For two parallel-spin electrons localized on separate centres, the dipolar splitting of the triplet is often estimated from fixed points, $E(M=0)-E(M=\pm1)=3\alpha^2/2R^3$. We tested this formula in a model with one electron in each of two equal, spherical Gaussian clouds, taking the first-order splitting of the antisymmetrized state as the reference. The point formula (A) always overestimates the splitting. Its error falls below 10 % at $R\approx4.3\sigma$ and below 1 % at $R\approx5.5\sigma$ (Fig. 1c).

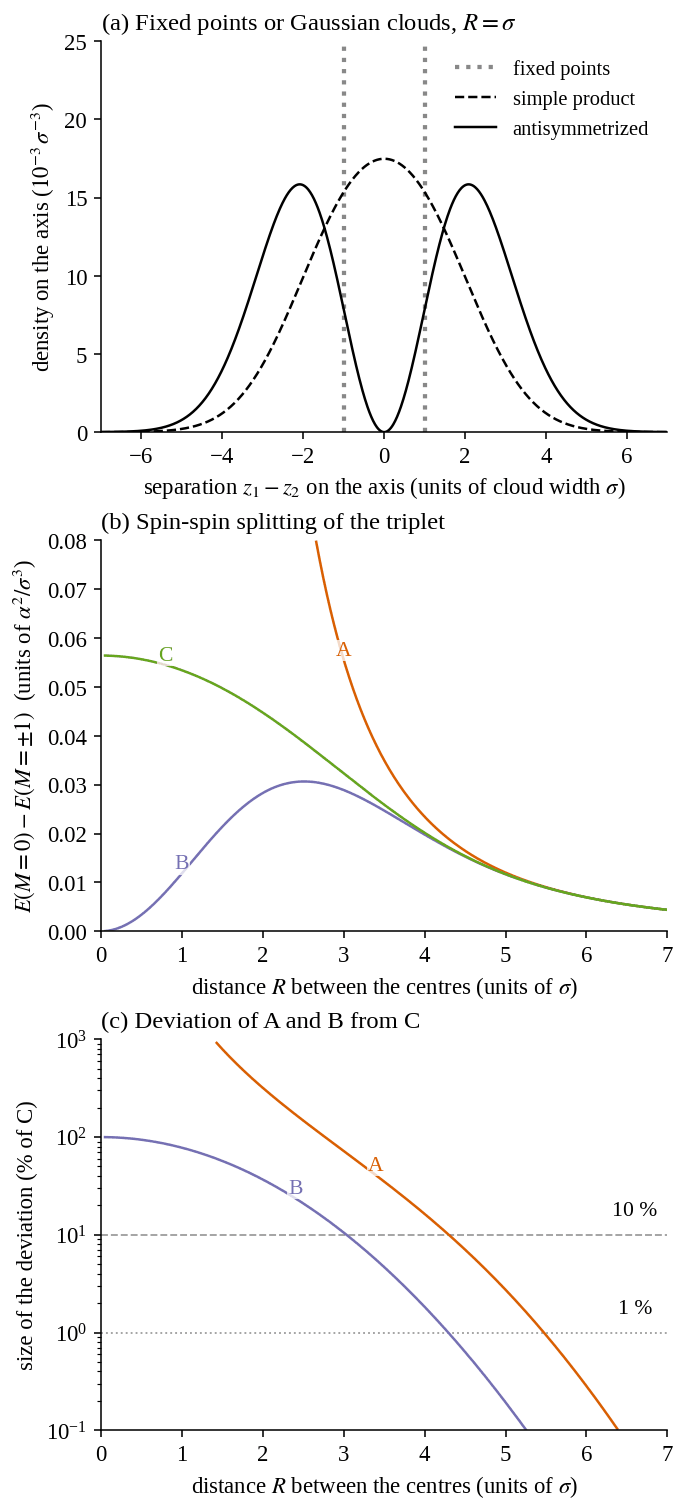

**Figure 1.** Dipolar spin-spin splitting for two Gaussian clouds with centres a distance $R$ apart on the $z$ axis; $\sigma$ is the standard deviation of each cloud's density along any axis. **(a)** Density of the electron separation, evaluated on the axis, for $R=\sigma$. Dotted lines mark the separations $\pm R$ of fixed points; their height has no meaning. **(b)** Splitting from fixed points (A), a simple product of the clouds (B) and the antisymmetrized state (C), in Hartree atomic units. $M$ is the spin projection on $z$ and $\alpha$ the fine-structure constant. **(c)** Magnitude of the deviation of A and B from C, on a logarithmic scale.

The product estimate separates the two approximations contained in A: it restores the spread of the clouds but still ignores antisymmetry. In Fig. 1c, a vertical line through the point where A crosses the 10 % level meets B almost exactly at the other marked level. The two deviations have opposite signs, since A lies above C and B below it (Fig. 1b). Restoring the spread thus takes the estimate from 10 % too high to 1 % too low: neglecting the spread causes the entire overestimate, and neglecting antisymmetry slightly offsets it. The same construction shows that small overlap is a poor licence for using point dipoles. The relative error of B equals the squared orbital overlap, $e^{-R^2/4\sigma^2}$, so the value read from B is also the squared overlap at which A is still wrong by a tenth.

Beyond this range A improves quickly, as its steepening descent in Fig. 1c shows. Outside a spherical cloud the averaged dipole field is that of a point at its centre, so only the interpenetrating tails contribute to the error. Clouds of lower symmetry would generally add corrections that decay as powers of $R$, and the limits given here should not be transferred to them.

At short distance, antisymmetry becomes decisive. It opens the hole at zero separation in Fig. 1a, yet it raises the splitting from B to C in Fig. 1b. The exchange term removes a part of the separation density that is isotropic about zero and so contributes no splitting; renormalization then enhances the anisotropic remainder. As $R\to0$, B vanishes while C tends to a finite value, because the antisymmetric state retains an axis even when the centres merge.